Long-range MP2 as uncoupled dispersion

1. Premises and conventions

Two closed-shell fragments A and B have centres a distance R apart, with B at +R along the z axis from A. Hartree atomic units are used: energies in Eh, lengths in a0. The premises are as follows.

(P1) Each fragment has a finite set of real, orthonormal, canonical Hartree-Fock orbitals. Occupied spatial orbitals are labelled i, j and virtual ones a, b, with orbital energies ε. Every gap Δ_ia = ε_a − ε_i is positive.

(P2) The fragments do not overlap: every orbital of a fragment vanishes outside a sphere of radius d about that fragment's centre, and R > 2d.

(P3) The orbitals and orbital energies of the pair are those of the isolated fragments. The action of one fragment's field on the other's orbitals is thus left out.

Two-electron integrals are written in charge-cloud order,

(ia|jb) = ∫∫ φ_i(1) φ_a(1) (1/r₁₂) φ_j(2) φ_b(2) dτ₁ dτ₂.

The quantity to be analysed is the second-order Møller-Plesset sum over double excitations. With occupied spin orbitals p, q and virtual spin orbitals s, t it reads

E₂ = −(1/4) Σ_pqst [(ps|qt) − (pt|qs)]² / (ε_s + ε_t − ε_p − ε_q).   (1)

2. Spin summation

Let D = ε_a + ε_b − ε_i − ε_j. An integral vanishes unless the two spin orbitals of each charge cloud have the same spin.

If p and q have opposite spins, there are two assignments of spin to p, q and two to s, t. In each case one of the two integrals in (1) survives. The four cases contribute

E_OS = −(1/4) Σ_ijab [2(ia|jb)² + 2(ib|ja)²] / D = −Σ_ijab (ia|jb)² / D,   (2)

where the last step exchanges the names a and b in the second term; D is unchanged by this.

If p and q have the same spin, both integrals survive, and there are two choices of the common spin:

E_SS = −(1/2) Σ_ijab [(ia|jb) − (ib|ja)]² / D
     = −Σ_ijab (ia|jb) [(ia|jb) − (ib|ja)] / D.   (3)

The second line follows by expanding the square and exchanging a and b in the term (ib|ja)². The total is E₂ = E_OS + E_SS.

3. The interfragment term

By (P2) the product φ_i φ_a is zero everywhere if i and a belong to different fragments. Every term of (2) and (3) contains the factor (ia|jb), so a term survives only if a is on the fragment of i and b is on the fragment of j.

If i and j are on the same fragment, all four orbitals are on it. These terms add up to the second-order energies of the isolated fragments, by (P3). The remainder, E_AB, has i and j on different fragments.

Take i, a on A and j, b on B. The exchange integral (ib|ja) then contains the product φ_i φ_b of orbitals on different fragments and is zero. The case with A and B interchanged gives an equal contribution. Hence

E_OS,AB = E_SS,AB = −2S,   S = Σ_(ia on A) Σ_(jb on B) (ia|jb)² / (Δ_ia + Δ_jb),   (4)

E_AB = −4S.   (5)

4. The integrals at large R

Let r₁ be the position of electron 1 relative to the centre of A, and r₂ that of electron 2 relative to the centre of B. The vector from electron 1 to electron 2 is R ẑ + u, with u = r₂ − r₁ and |u| ≤ 2d. Taylor expansion in u gives, uniformly over this bounded region,

1/r₁₂ = 1/R − u_z/R² + (3u_z² − u²)/(2R³) + O(R⁻⁴).   (6)

Since φ_i and φ_a are orthogonal, ∫ φ_i φ_a dτ = 0, and likewise for j, b. Any term of (6) that depends on the coordinates of at most one electron therefore integrates to zero. This removes the first two terms and the squares in the third. The cross terms of the third are

[−6z₁z₂ + 2 r₁·r₂]/(2R³) = (x₁x₂ + y₁y₂ − 2z₁z₂)/R³.

Define the transition moments of position r_κ^ia = ∫ φ_i r_κ φ_a dτ for κ = x, y, z, taken about the fragment's own centre, and the numbers t_x = t_y = 1, t_z = −2. Then

(ia|jb) = R⁻³ Σ_κ t_κ r_κ^ia r_κ^jb + O(R⁻⁴).   (7)

The sums are finite, so (7) may be squared and inserted into (5) term by term:

E_AB = −(4/R⁶) Σ_κλ t_κ t_λ Σ_ia Σ_jb r_κ^ia r_λ^ia r_κ^jb r_λ^jb / (Δ_ia + Δ_jb) + O(R⁻⁷).   (8)

5. The uncoupled polarisability

In the uncoupled response, each electron of an isolated fragment reacts to an external field while the Fock operator keeps its field-free form. Let the field be f cos ωt along λ, with ω different from every gap. An electron has charge −1, so its added potential energy is f r_λ cos ωt.

Let ι be the imaginary unit, and write the perturbed orbital as exp(−ιε_i t)[φ_i + Σ_a c_ia(t) φ_a]. Mixing among occupied orbitals is omitted: the one-electron evolution is unitary, so that mixing cancels in the first-order density. Projection of the one-electron Schrödinger equation on φ_a gives, to first order in f,

ι dc_ia/dt = Δ_ia c_ia + f r_λ^ia cos ωt.   (9)

The solution oscillating at the driving frequency is

c_ia = −(f r_λ^ia/2) [exp(−ιωt)/(Δ_ia − ω) + exp(ιωt)/(Δ_ia + ω)],   (10)

with real part −f r_λ^ia Δ_ia cos ωt/(Δ_ia² − ω²). Two electrons occupy each spatial orbital, so the induced dipole along κ is

−2 Σ_ia 2 r_κ^ia Re c_ia = f cos ωt · 4 Σ_ia Δ_ia r_κ^ia r_λ^ia/(Δ_ia² − ω²).

The factor multiplying f cos ωt is the polarisability. Continued to imaginary frequency, ω → ιω, it becomes

α_κλ(ιω) = 4 Σ_ia Δ_ia r_κ^ia r_λ^ia/(Δ_ia² + ω²).   (11)

6. Separating the energy denominator

For positive g ≠ h, partial fractions give

1/[(g² + ω²)(h² + ω²)] = [1/(g² + ω²) − 1/(h² + ω²)]/(h² − g²).

With ∫₀^∞ dω/(g² + ω²) = π/(2g), the integral of the left side is (π/2)(1/g − 1/h)/(h² − g²) = π/[2gh(g + h)]. Therefore

1/(g + h) = (2/π) ∫₀^∞ gh/[(g² + ω²)(h² + ω²)] dω.   (12)

Both sides are continuous in g and h, so (12) also holds for g = h.

Insert (12) into (8) with g = Δ_ia and h = Δ_jb. By (11), the sum over ia is α^A_κλ/4 and the sum over jb is α^B_κλ/4. The prefactor is 4 · (2/π) · (1/16) = 1/(2π), so that

E_AB = −(1/(2πR⁶)) Σ_κλ t_κ t_λ ∫₀^∞ α^A_κλ(ιω) α^B_κλ(ιω) dω + O(R⁻⁷).   (13)

This is the result for fixed orientations.

7. The isotropic coefficient

Now average E_AB over all orientations of A and B, independently and with uniform weight. The integrand of (13) is a product of one factor from each fragment, so each tensor is averaged separately. An averaged second-rank tensor is unchanged by rotations and is thus a multiple of the unit tensor. Its trace is preserved, which fixes the multiple:

⟨α_κλ⟩ = ᾱ δ_κλ,   ᾱ = (α_xx + α_yy + α_zz)/3.

The remaining sum is Σ_κ t_κ² = 1 + 1 + 4 = 6. Hence

⟨E_AB⟩ = −C₆/R⁶ + O(R⁻⁷),   C₆ = (3/π) ∫₀^∞ ᾱ_A(ιω) ᾱ_B(ιω) dω.   (14)

For fragments whose polarisability tensors are already isotropic, (13) gives the same C₆ without averaging. Applying (12) in reverse turns (14) into a sum over orbital pairs. With |r^ia|² = Σ_κ (r_κ^ia)², the prefactor is (3/π)(4/3)²(π/2) = 8/3:

C₆ = (8/3) Σ_(ia on A) Σ_(jb on B) |r^ia|² |r^jb|²/(Δ_ia + Δ_jb).   (15)

8. Spin scaling

Let the two spin components be multiplied by constants c_OS and c_SS. By (4) each component equals E_AB/2, so

c_OS E_OS,AB + c_SS E_SS,AB = [(c_OS + c_SS)/2] E_AB.   (16)

The scaled coefficient is C₆ (c_OS + c_SS)/2. Equation (16) holds at every R allowed by (P2), since it rests on the vanishing exchange integrals and not on the multipole expansion.

9. Illustration: H₂ with H₂

Consider two identical model H₂ molecules, each with one doubly occupied σ_g orbital and three virtual orbitals. One virtual orbital is σ_u, with its transition moment m∥ along the molecular axis and gap Δ∥. The other two are a degenerate π_u pair, with moments of size m⊥ along the two perpendicular directions and gap Δ⊥. The assumed parameters are

Δ∥ = 0.65 Eh,   Δ⊥ = 0.70 Eh,   m∥ = 0.85 a0,   m⊥ = 0.80 a0.

From (11), the mean static polarisability of the model is

ᾱ(0) = (4/3)(m∥²/Δ∥ + 2m⊥²/Δ⊥) = 3.92 a0³.

In (15) there is one pair of parallel excitations, there are four mixed pairs, and there are four pairs of perpendicular excitations:

C₆ = (8/3)[m∥⁴/(2Δ∥) + 4m∥²m⊥²/(Δ∥ + Δ⊥) + 2m⊥⁴/Δ⊥] = 7.85 Eh a0⁶.

At a chosen separation R = 10 a0, with d assumed to be smaller than R/2, the leading term of the orientation-averaged energy is

−C₆/R⁶ = −0.213 meV.

The fixed collinear arrangement, with both axes along z, has by (8) the coefficient

8m∥⁴/Δ∥ + 4m⊥⁴/Δ⊥ = 8.77 Eh a0⁶,

which is larger than the average. With chosen scale factors c_OS = 6/5 and c_SS = 1/3, equation (16) gives the factor 23/30. The averaged coefficient becomes 6.01 Eh a0⁶ and the leading energy −0.164 meV. These values belong to the model with its assumed gaps and moments.

How strongly does the dispersion coefficient depend on the orientation of the two molecules? The plot shows the unscaled coefficient from (13) against the tilt θ of the molecular axis from the z axis, for A tilted alone and for both molecules tilted together in one plane, with Δ∥ = 0.65 Eh, Δ⊥ = 0.70 Eh, m∥ = 0.85 a0 and m⊥ = 0.80 a0 held fixed. From the common collinear value, the coefficient falls to 8.02 Eh a0⁶ in the T-shaped arrangement, still above the average, and to 7.46 Eh a0⁶ in the parallel side-by-side arrangement, below it.

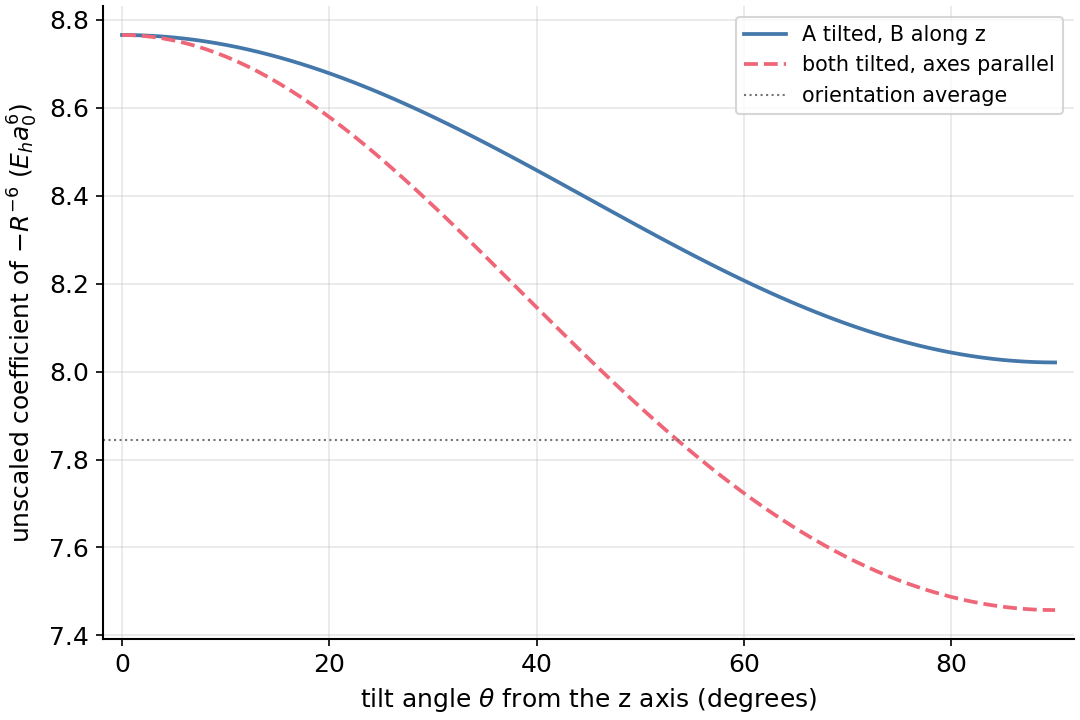

